Appendix: Scale length of a symmetric double gate at fixed equivalent oxide thickness

Conventions and premises

A semiconductor sheet of thickness t_s and relative permittivity ε_s fills |y| < t_s/2. An insulator of thickness t_i and relative permittivity ε_i lies on each face. Ideal gate conductors at equal voltage bound the stack at |y| = t_s/2 + t_i. The coordinate x runs from source to drain, and nothing varies along the third direction.

The device is below threshold: mobile charge is left out, and the fixed charge depends on y alone. The potential is written as the long-channel solution, which depends on y alone, plus an excess ψ(x, y). The long-channel solution carries all the fixed charge and the gate voltages. The excess therefore obeys ∇·(ε∇ψ) = 0 and vanishes at both gates.

The scale length λ is defined by the decay exp(−x/λ) of the slowest mode of ψ, without a factor π in the exponent. The decay constant is k = 1/λ. Two angles and one ratio shorten the formulas:

u = k t_i,  v = k t_s/2,  r = ε_i/ε_s.

The equivalent oxide thickness is T = t_i ε_ox/ε_i, where the reference permittivity has the assumed value ε_ox = 3.9. Equal T means equal insulator capacitance per area, ε₀ε_i/t_i = ε₀ε_ox/T.

Problem 1. The mode equation

Find the condition on k for modes that are even in y.

Solution. Insert ψ = exp(−kx) Y(y). Inside each layer this gives Y″ = −k²Y. Across the stack it reads (εY′)′ = −k²εY, with Y = 0 at the gates. Multiplying by the complex conjugate of Y and integrating by parts gives

k² = ∫ε|Y′|² dy / ∫ε|Y|² dy > 0,

so k is real. Its sign selects decay to the right or to the left, and k > 0 is taken here.

An even mode has the form

Y = cos(ky) in the sheet,
Y = B sin[k(t_s/2 + t_i − y)] in the upper insulator.

The second line vanishes at the upper gate. At y = t_s/2 the potential and the normal displacement are continuous:

cos v = B sin u,
ε_s sin v = ε_i B cos u.

Eliminating B gives

ε_i cos u cos v = ε_s sin u sin v.

Where neither cosine vanishes, this is

tan(t_i/λ) tan(t_s/(2λ)) = ε_i/ε_s.  (A1)

Problem 2. The slowest mode and two lower bounds

Show that the smallest root k of (A1) belongs to the slowest of all modes, and that λ exceeds both 2t_i/π and t_s/π.

Solution. Let k_m be the smaller of π/(2t_i) and π/t_s. For 0 < k < k_m both u and v lie between 0 and π/2. Both tangents are then positive and increase with k. Their product rises continuously from 0 and grows without bound as k approaches k_m. It takes the value r at one point k₁ of this interval. Any other even mode has k ≥ k_m.

An odd mode has Y = sin(ky) in the sheet and the same form as before in the upper insulator. Its matching conditions are

sin v = B sin u,
ε_s cos v = −ε_i B cos u.

For 0 < k < k_m all four trigonometric functions are positive. The first condition then requires B > 0 and the second B < 0. No odd mode lies in the interval, so every odd mode also has k ≥ k_m.

Hence k₁ is the smallest decay constant of the stack, and λ = 1/k₁. From k₁ < k_m follow

λ > 2t_i/π and λ > t_s/π.  (A2)

A thick insulator thus sets a floor under λ, whatever its permittivity.

Problem 3. Bracketing λ between two lengths

Compare λ with the two lengths

Λ₁ = (t_s + 2t_i)/π,
Λ₂ = (2t_i + t_s ε_s/ε_i)/π.

Solution. At k = 1/Λ₁ the angles add up to u + v = π/2. Then tan v = cot u, and the product of the tangents is 1. Both angles are below π/2, so this k lies in the interval of Problem 2, where the product increases with k.

If r > 1, the product must still grow to reach r. The root satisfies k₁ > 1/Λ₁, and λ < Λ₁. If r < 1, the product has already passed r. The root satisfies k₁ < 1/Λ₁, and λ > Λ₁. If r = 1, then λ = Λ₁.

For the second length, introduce the complement w = π/2 − u. Equation (A1) becomes tan w = (tan v)/r, or w = arctan[(tan v)/r]. Regard w as a function of v. Its derivative is

dw/dv = r/(r² cos²v + sin²v).

For r > 1 and 0 < v < π/2 the denominator is smaller than r², so dw/dv > 1/r. Since w = 0 at v = 0, integration gives w > v/r. With w = π/2 − u this reads

u + v/r < π/2, or k₁[t_i + t_s/(2r)] < π/2,

and therefore λ > Λ₂. For r < 1 the denominator is larger than r², each inequality turns round, and λ < Λ₂.

The outcome is

ε_i > ε_s:  Λ₂ < λ < Λ₁,
ε_i < ε_s:  Λ₁ < λ < Λ₂.  (A3)

The two lengths differ in the weight of the sheet: Λ₁ counts t_s fully, and Λ₂ counts it multiplied by ε_s/ε_i.

Problem 4. Raising the permittivity at fixed T

Keep T, t_s and ε_s fixed and let t_i = Tε_i/ε_ox follow the permittivity. Show that λ rises with ε_i, and find its two limits.

Solution. Take the logarithm of (A1):

ln tan u + ln tan v − ln ε_i + ln ε_s = 0.

The angle u = kTε_i/ε_ox depends on both k and ε_i, while v depends on k. The derivative of ln tan u with respect to ln u is 2u/sin 2u, and the same holds for v. Define

U = 2u/sin 2u,  V = 2v/sin 2v.

Differentiating along the root gives

U (d ln k + d ln ε_i) + V d ln k − d ln ε_i = 0.

Since ln λ = −ln k, the logarithmic slope is

d ln λ / d ln ε_i = (U − 1)/(U + V).  (A4)

For angles between 0 and π/2 one has 0 < sin 2u < 2u, hence U > 1, and likewise V > 1. The slope lies strictly between 0 and 1. The scale length therefore rises steadily with ε_i at fixed T, but less than in proportion to it.

In the limit ε_i → 0 the insulator thickness tends to zero as well. The root k₁ grows as ε_i falls and stays below π/t_s, so it has a limit 1/λ₀. With tan u/ε_i → T/(ε_ox λ₀), equation (A1) becomes

(1/λ₀) tan(t_s/(2λ₀)) = ε_ox/(ε_s T).  (A5)

This λ₀ depends on the insulator through T alone. Because λ rises with ε_i, λ > λ₀ for every positive ε_i. The ratio λ/λ₀ measures the penalty for physical thickness.

In the limit ε_i → ∞, t_i grows without bound. Both Λ₁ and Λ₂ divided by 2t_i/π tend to 1. By (A3) the same is true of λ, so

λ/(2t_i/π) → 1.

At large permittivity the scale length follows the physical thickness of the insulator.

Problem 5. Thickness and channel length at a required λ

(a) Which T gives a required scale length λ > t_s/π? (b) Which channel length L reduces the slowest mode at mid-channel to a fraction f of its value at the two ends?

Solution. (a) Solve (A1) for the insulator thickness, with t_i/λ between 0 and π/2:

t_i = λ arctan[(ε_i/ε_s) cot(t_s/(2λ))],  T = ε_ox t_i/ε_i.  (A6)

Put c = cot(t_s/(2λ)), which is positive for λ > t_s/π, and s = c ε_i/ε_s. Then T is proportional to (arctan s)/s at fixed λ. The derivative of this quotient has the sign of s/(1 + s²) − arctan s. That difference is 0 at s = 0, and its own derivative is −2s²/(1 + s²)² < 0. The quotient therefore falls as s rises. An insulator of higher permittivity must have a smaller T to give the same λ.

(b) Let the slowest mode have the same amplitude A at x = 0 and x = L. The combination of exp(x/λ) and exp(−x/λ) that meets both conditions is

A cosh[(x − L/2)/λ]/cosh[L/(2λ)].

At x = L/2 the fraction is f = 1/cosh[L/(2λ)], and

L = 2λ arcosh(1/f).  (A7)

For a fixed fraction f, the required channel length is proportional to λ.

Problem 6. A uniaxial insulator

Let the insulator have permittivity ε_n along y and ε_t in the plane of the layer. Reduce it to the isotropic case.

Solution. The excess potential in the insulator obeys

ε_t ∂²ψ/∂x² + ε_n ∂²ψ/∂y² = 0.

For ψ = exp(−kx) Y(y) this gives Y″ = −q²Y with q = k√(ε_t/ε_n). The even mode in the upper insulator is B sin[q(t_s/2 + t_i − y)]. The normal displacement contains ε_n, so the matching conditions are

cos v = B sin(q t_i),
ε_s k sin v = ε_n q B cos(q t_i).

Eliminating B and using ε_n q/k = √(ε_n ε_t) gives

tan(q t_i) tan v = √(ε_n ε_t)/ε_s.

This is (A1) for an isotropic layer with

ε_e = √(ε_n ε_t),  t_e = t_i √(ε_t/ε_n).  (A8)

The odd modes transform in the same way. Moreover,

ε_e/t_e = ε_n/t_i,

so the substitute layer has the same capacitance and the same T, now defined as t_i ε_ox/ε_n. Results (A2) to (A6) apply with ε_e and t_e in place of ε_i and t_i. The floor of (A2) is accordingly 2t_e/π, not 2t_i/π.

Problem 7. A silicon sheet with TiO₂ at the same equivalent oxide

A silicon sheet of 5 nm has insulators with T = 1 nm on both faces. Compare the reference oxide, ε_i = ε_ox, with a rutile TiO₂ layer whose c axis is normal to the sheet. Find λ, the channel length for f = 0.1, and the T at which the TiO₂ layer gives the scale length of the oxide.

Data. Silicon has ε_s = 11.7 at 300 K (compiled value, Ioffe Institute). Rutile has a static permittivity of 170 parallel to c (compiled value, Crystal data cards, temperature not stated), which serves as ε_n. The in-plane permittivity is an assumed parameter of the model, ε_t = 100. The results below are those of this model layer.

Solution. The physical thickness of the TiO₂ layer is

t_i = Tε_n/ε_ox = 43.6 nm.

By (A8) the substitute layer has ε_e = 130 and t_e = 33.4 nm. Solving (A1) for the smallest root gives the table. Its last row shows the effect of the assumed in-plane value: there ε_t is set equal to ε_n.

Layer | t_i (nm) | ε_e | λ (nm)
Reference oxide | 1 | 3.9 | 3.15
TiO₂, ε_t = 100 | 43.6 | 130 | 21.4
TiO₂, ε_t = ε_n | 43.6 | 170 | 27.9

For the TiO₂ layer with the assumed ε_t, the scale length is 6.80 times that of the oxide, at equal insulator capacitance.

The bounds confirm the roots. For the oxide, ε_i < ε_s, and (A3) requires λ to lie between Λ₁ = 2.23 nm and Λ₂ = 5.41 nm. For the TiO₂ layer, ε_e > ε_s, and λ must lie between Λ₂ = 21.426 nm and Λ₁ = 22.875 nm. The root is 21.427 nm. The floor 2t_e/π is 21.283 nm.

Equation (A5) gives λ₀ = 3.11 nm for this sheet and this T. The penalty λ/λ₀ is 1.01 for the oxide and 6.89 for TiO₂. The logarithmic slope (A4) is 0.0265 at the oxide and 0.987 at the TiO₂ layer. A relative change of permittivity at fixed T therefore acts more strongly on λ at the TiO₂ end.

The plot compares the scale length λ from (A1) with its two limits, λ₀ and 2t_i/π, as the permittivity ε_i of an isotropic insulator varies at fixed T = 1 nm, t_s = 5 nm and ε_s = 11.7. The curve stays close to λ₀ at the reference oxide and has nearly joined the floor 2t_i/π at the TiO₂ layer, which is marked at its substitute permittivity ε_e.

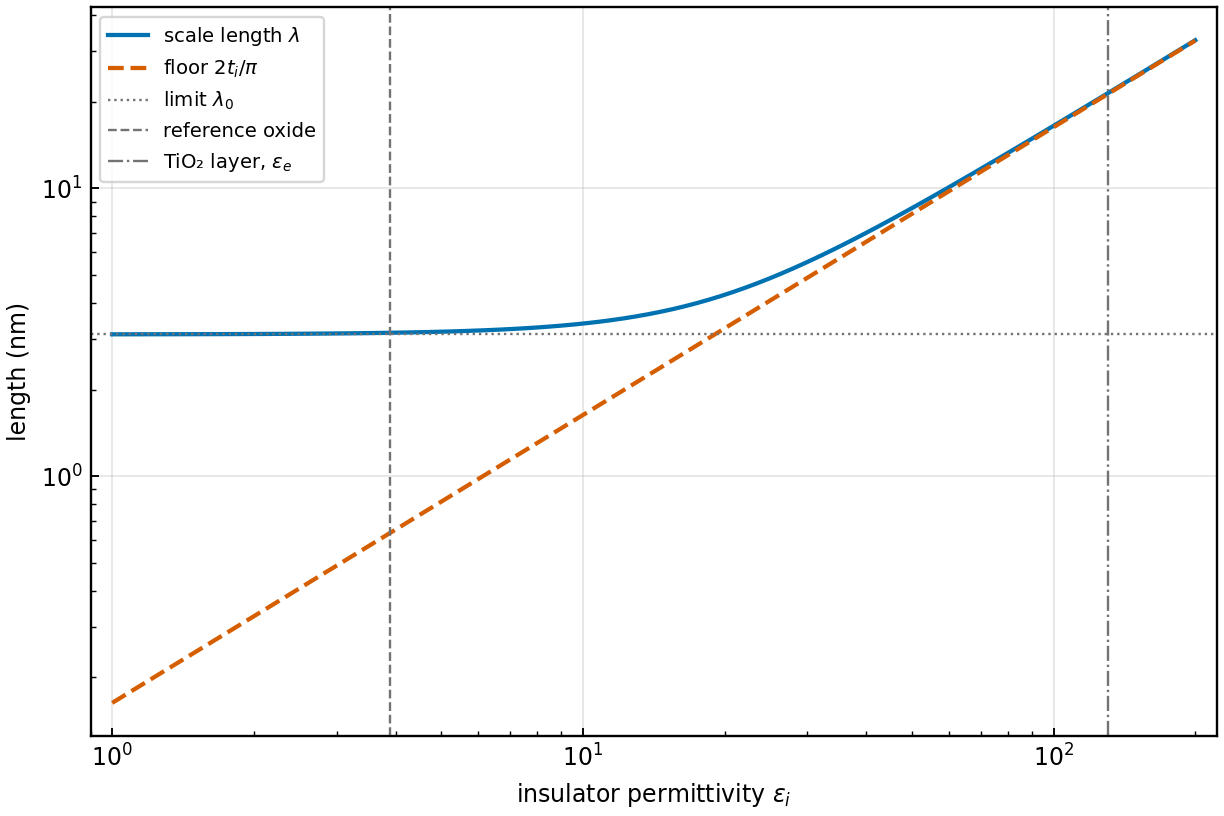

For f = 0.1, equation (A7) requires

L = 18.9 nm with the oxide,
L = 128 nm with TiO₂.

If the TiO₂ device is given the channel length of the oxide device, the slowest mode keeps the fraction 0.910 of its end value at mid-channel.

Finally, require the TiO₂ layer to give the oxide's λ = 3.15 nm. Equation (A6) with ε_e gives t_e = 4.67 nm. This corresponds to

t_i = 6.08 nm and T = 0.140 nm.

At this reduced T the model layer restores the scale length of the reference oxide, and its insulator capacitance per area is 7.17 times as large. At the original T, the equal capacitance is bought with a longer scale length and a proportionally longer channel.